Dear colleague,

Elastic anisotropy splits the $n=2$ in-plane pair of a thin (100) diamond ring by 2.52\%, whatever the size of the ring, and leaves the $n=3$ pair degenerate. Here are the derivation, the limits and the crossovers.

\paragraph{Model.}
Take a free ring of radius $R$, radial width $h$, thickness $b$ and density $\rho$, in linear vibration with $n$ wavelengths around it. My premises are $nh/R\ll1$, an inextensible centre line, uniaxial tangential stress, and neither shear deformation nor rotary inertia. Measure $\theta$ from an in-plane cube axis. The tangential compliance is $S_{11}(\cos^4\theta+\sin^4\theta)+(2S_{12}+S_{44})\sin^2\theta\cos^2\theta$, that is,
\begin{equation}
\frac{1}{E(\theta)}=S_0(1+s\cos4\theta),\qquad S_0=S_{11}-\frac{\Delta}{4},\qquad s=\frac{\Delta}{4S_0},
\label{eq:comp}
\end{equation}
where, in Voigt notation,
\begin{equation}
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\Delta=S_{11}-S_{12}-\frac{S_{44}}{2}=\frac{1}{C_{11}-C_{12}}-\frac{1}{2C_{44}}.
\end{equation}
Positive $E$ requires $|s|<1$. The reciprocal of (\ref{eq:comp}) has the Fourier series
\begin{equation}
E=E_0\Bigl(1+2\sum_{k\ge1}r^k\cos4k\theta\Bigr),\qquad
E_0=\frac{1}{S_0\sqrt{1-s^2}},\qquad r=\frac{-s}{1+\sqrt{1-s^2}}.
\end{equation}
To first order this is $E_0+E_4\cos4\theta$, with $r=E_4/(2E_0)$.

\paragraph{Dimensional analysis.}
The outward and tangential displacements $w$ and $v$ obey $v'+w=0$, a prime denoting $\partial/\partial\theta$. The strain and kinetic energies are
\begin{equation}
U=\frac{bh^3}{24R^3}\int_0^{2\pi}E\,(w''+w)^2\,d\theta,\qquad
T=\frac{\rho bhR}{2}\int_0^{2\pi}(\dot w^2+\dot v^2)\,d\theta.
\label{eq:energy}
\end{equation}
Dimensions allow $\omega R\sqrt{\rho/E_0}$ to depend on $h/R$, $b/R$, $r$ and $n$. In $U/T$ the thickness cancels and the width factors out, leaving the single scale
\begin{equation}
\omega_0=\frac{h}{R^2}\sqrt{\frac{E_0}{12\rho}}.
\end{equation}
Frequency ratios therefore depend on $r$ and the mode numbers alone. Enlarging every length by one factor divides frequencies and absolute splittings by that factor.

\paragraph{Selection rule.}
Since $E$ is even in $\theta$, cosine modes (upper sign below) and sine modes (lower sign) decouple. Periodicity of $v$ excludes $n=0$ from $w$, while constant $v$ and $n=1$ are rigid motions. Expand $w$ in harmonics $n\ge2$ and normalise each to unit mass. Then $(\omega/\omega_0)^2$ are the eigenvalues of
\begin{equation}
H^\pm_{nm}=\sqrt{\lambda_n\lambda_m}\,\bigl(r^{|n-m|/4}\pm r^{(n+m)/4}\bigr),\qquad
\lambda_n=\frac{n^2(n^2-1)^2}{n^2+1},
\label{eq:H}
\end{equation}
each power of $r$ being present when its exponent is an integer and absent otherwise.

Define the splitting as $\delta_n=|\ln(\omega_n^+/\omega_n^-)|$, which to first order is the frequency difference divided by the frequency. First-order shifts are the diagonal entries, $\lambda_n(1\pm r^{n/2})$ for even $n$ and $\lambda_n$ for odd $n$. Only $n=2$ has a term linear in $r$, so to first order
\begin{equation}
\delta_2=|r|=\frac{|E_4|}{2E_0},\qquad \delta_n=0\quad(n\ge3).
\label{eq:rule}
\end{equation}
For odd $n$ the degeneracy holds to all orders. A quarter turn leaves $E$ unchanged and takes each odd cosine into the corresponding sine, up to sign, so the two families have the same spectrum.

\paragraph{Weak anisotropy.}
Through third order, $n=2$ mixes with $n=6$ alone, by the entry $\sqrt{\lambda_2\lambda_6}\,r(1\pm r)$. Put $\mu=\lambda_2/\lambda_6\approx1/166$ and $g=1/(1-\mu)$. Then
\begin{equation}
\frac{(\omega_2^\pm)^2}{\lambda_2\omega_0^2}
=1\pm r-\frac{r^2(1\pm r)^2}{1-\mu(1\pm r)}+O(r^4)
=1\pm r-gr^2\mp g(g+1)r^3+O(r^4).
\label{eq:pair}
\end{equation}
A turn by $45^\circ$ reverses $r$ and exchanges these two modes, so the logarithm of their frequency ratio is odd in $r$. Expanding it gives
\begin{equation}
\delta_2=|r|\Bigl[1-\bigl(g^2-\tfrac13\bigr)r^2+O(r^4)\Bigr].
\label{eq:weak}
\end{equation}
For $n=4$ the second-order shift from $n=8$ is common to both partners, and the diagonal entries give $\delta_4=r^2$ at leading order. This splitting comes from the $\cos8\theta$ harmonic, so you would lose it by cutting the modulus off after $\cos4\theta$.

\paragraph{Strong anisotropy.}
The stability conditions $S_{44}>0$ and $S_{11}+2S_{12}>0$ give $1/E(\pi/4)>S_{11}/4$, hence $s<3/5$. The opposite end, $s\to-1$ and $r\to1$, is reached as $C_{44}\to0$.

Here it pays to invert (\ref{eq:H}). Multiplication by $E$ or $1/E$ keeps the harmonics $n=2,6,10,\dots$ among themselves, so the inverse follows from (\ref{eq:comp}) and is tridiagonal. Apart from a factor common to both families, its first diagonal entry is $1\pm s/2$, the second is $\mu$, and their coupling is $s\sqrt\mu/2$. Perturbation in $\mu$ gives, for any allowed $s$,
\begin{equation}
(\omega_2^\pm)^{-2}\propto1\pm\frac s2+\frac{\mu s^2}{4(1\pm s/2)},\qquad
\delta_2=\mathrm{artanh}\frac{|s|}{2}-\frac{\mu|s|^3}{4(1-s^2/4)^2},
\end{equation}
with remainders of order $\mu^2$. Near $s=-1$ the splitting saturates:
\begin{equation}
\delta_2\simeq\tfrac12\ln3-\tfrac23(1-|s|)-\tfrac49\mu.
\end{equation}
Its limit is 0.547, a frequency ratio close to $\sqrt3$. The linear law (\ref{eq:rule}) meets the plateau $\tfrac12\ln3$ at $|E_4|/E_0=\ln3$, which marks the crossover between weak and strong anisotropy.

The plot below shows $\delta_2$ against $|E_4|/E_0=2|r|$ for any $s$, to first order in $\mu$, together with the linear law (\ref{eq:rule}) and the cubic form (\ref{eq:weak}); stability allows ratios above $2/3$ only for $s<0$. As the anisotropy grows, the linear law overshoots and the cubic form falls short, while the splitting levels off just under $\tfrac12\ln3$. Diamond, at $|E_4|/E_0=0.0504$, lies at the far left, where you cannot tell the three curves apart.

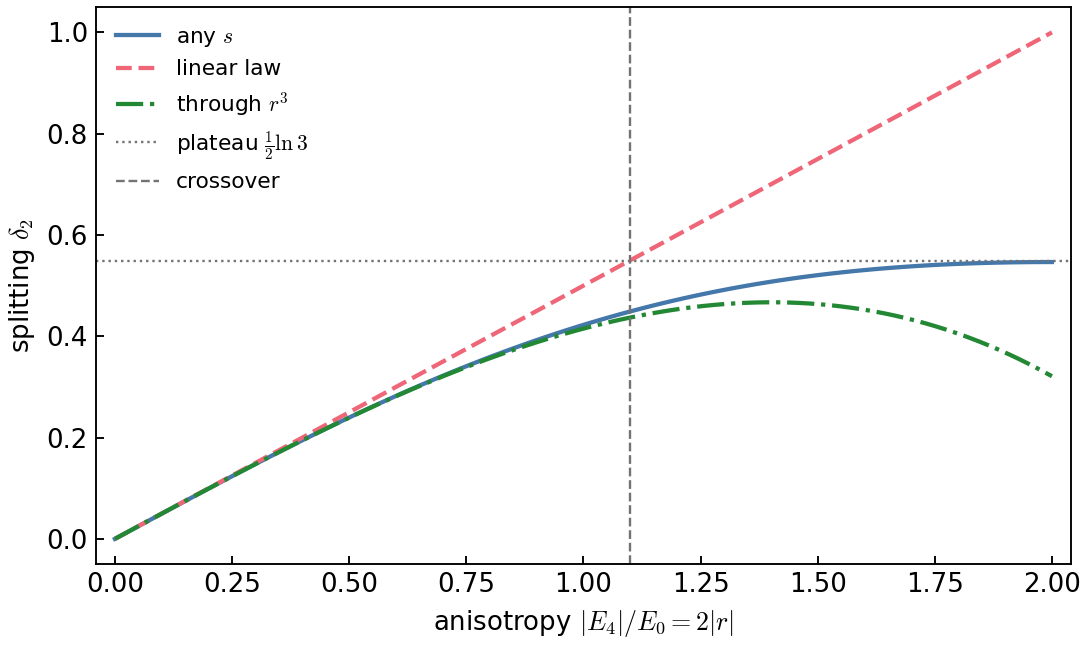

\paragraph{Mode number.}
For $n\ge3$, coupling to $n\pm4$ multiplies the mean frequency $\omega_0\sqrt{\lambda_n}$ of the pair by $1+c_nr^2$ at second order, where
\begin{equation}
c_n=\frac12\left[\frac{\lambda_{n+4}}{\lambda_n-\lambda_{n+4}}+\frac{\lambda_{n-4}}{\lambda_n-\lambda_{n-4}}\right].
\end{equation}
For $n=3,4,5$ the second term vanishes, since $\lambda_0=\lambda_{\pm1}=0$; thus $c_3=-0.513$. Expansion at large $n$ gives
\begin{equation}
c_n=-\frac58+\frac{37}{16n^2}+O(n^{-4}).
\end{equation}
The second-order shift thus levels off. The admixture of each neighbouring harmonic, $|H_{n,n\pm4}/(\lambda_n-\lambda_{n\pm4})|$, instead grows as $n|r|/16$. A mode is close to a single harmonic for $n\ll n_\times=16/|r|$.

\paragraph{Crossover with geometry.}
Let the width be $h(1+\eta\cos4\theta)$ about the same centre line, with $|\eta|\ll1$. Stiffness goes as the cube of the local width and mass as its first power. Insert $w=\cos2\theta$, $v=-\tfrac12\sin2\theta$ and the sine partner into (\ref{eq:energy}), with the width under the integrals. The modal stiffness gains a factor $1\pm r\pm3\eta/2$ and the modal mass a factor $1\pm3\eta/10$. To first order,
\begin{equation}
\delta_2=\Bigl|r+\tfrac65\eta\Bigr|.
\end{equation}
The crystal dominates for $|\eta|\ll5|r|/6$ and the shape for $|\eta|\gg5|r|/6$. You can cancel the first-order splitting by choosing $\eta_0=-5r/6$.

\paragraph{Crossover with damping.}
Return to uniform width, give both $n=2$ modes the damping rate $\gamma$, and drive their mass-normalised coordinates with equal forces. Their amplitudes are proportional to $\chi_\pm=1/[(\omega_2^\pm)^2-\omega^2+i\omega\gamma]$. At zeroth order in the mode shapes, the sum measures the driven pattern and the difference measures that pattern turned by $45^\circ$. Set $\omega^2$ to the mean of the two squared frequencies and $Q=\omega/\gamma$. Then
\begin{equation}
\left|\frac{\chi_+-\chi_-}{\chi_++\chi_-}\right|
=Q\,\frac{|(\omega_2^+)^2-(\omega_2^-)^2|}{(\omega_2^+)^2+(\omega_2^-)^2}
=Q\tanh\delta_2.
\end{equation}
Well below $Q_\times=\coth\delta_2$ the ring follows your drive, with a turned component whose relative amplitude is linear in $Q$. Well above it the turned pattern dominates, and the relative amplitude of the driven one falls as $Q_\times/Q$.

\paragraph{Numbers for diamond.}
The compiled values at 300~K (Ioffe Institute) are $C_{11}=1079$~GPa, $C_{12}=124$~GPa and $C_{44}=578$~GPa. They give $s=0.0504$, $E_0=1108$~GPa, $E_4=-55.8$~GPa and $r=-0.0252$. Because $r<0$, the cosine mode, with radial antinodes along the cube axes, is the lower one.

The ratio $|E_4|/E_0$ lies a factor 21.8 below the crossover to strong anisotropy. Equation (\ref{eq:rule}) gives $\delta_2=2.520\%$, and the cubic term in (\ref{eq:weak}) lowers this to 2.519\%. The $n=3$ pair moves down together by 326 parts per million, and the $n=4$ pair splits by 635 parts per million. The other crossovers are $n_\times\approx635$, $\eta_0=2.10\%$ and $Q_\times=39.7$. None of these depends on size or density.

For absolute values take $R=500$~$\mu$m and $h=10$~$\mu$m, with an assumed density of 3500~kg/m$^3$ and an assumed $Q=10000$. In this model ring, (\ref{eq:pair}) puts the $n=2$ modes at 86.60 and 88.80~kHz, a gap of 2.21~kHz. The $n=3$ pair lies at 248~kHz, and the $n=4$ pair at 476~kHz with a gap of 302~Hz. The thin-ring premise $n\ll R/h=50$ is more restrictive than $n\ll n_\times$. With equal forces on the two $n=2$ modes and $\omega^2$ at the mean of their squared frequencies, the turned pattern is 252 times as large as the driven one. To cancel the first-order splitting, give the width a $\cos4\theta$ modulation of amplitude 210~nm, widest along the cube axes.

With best regards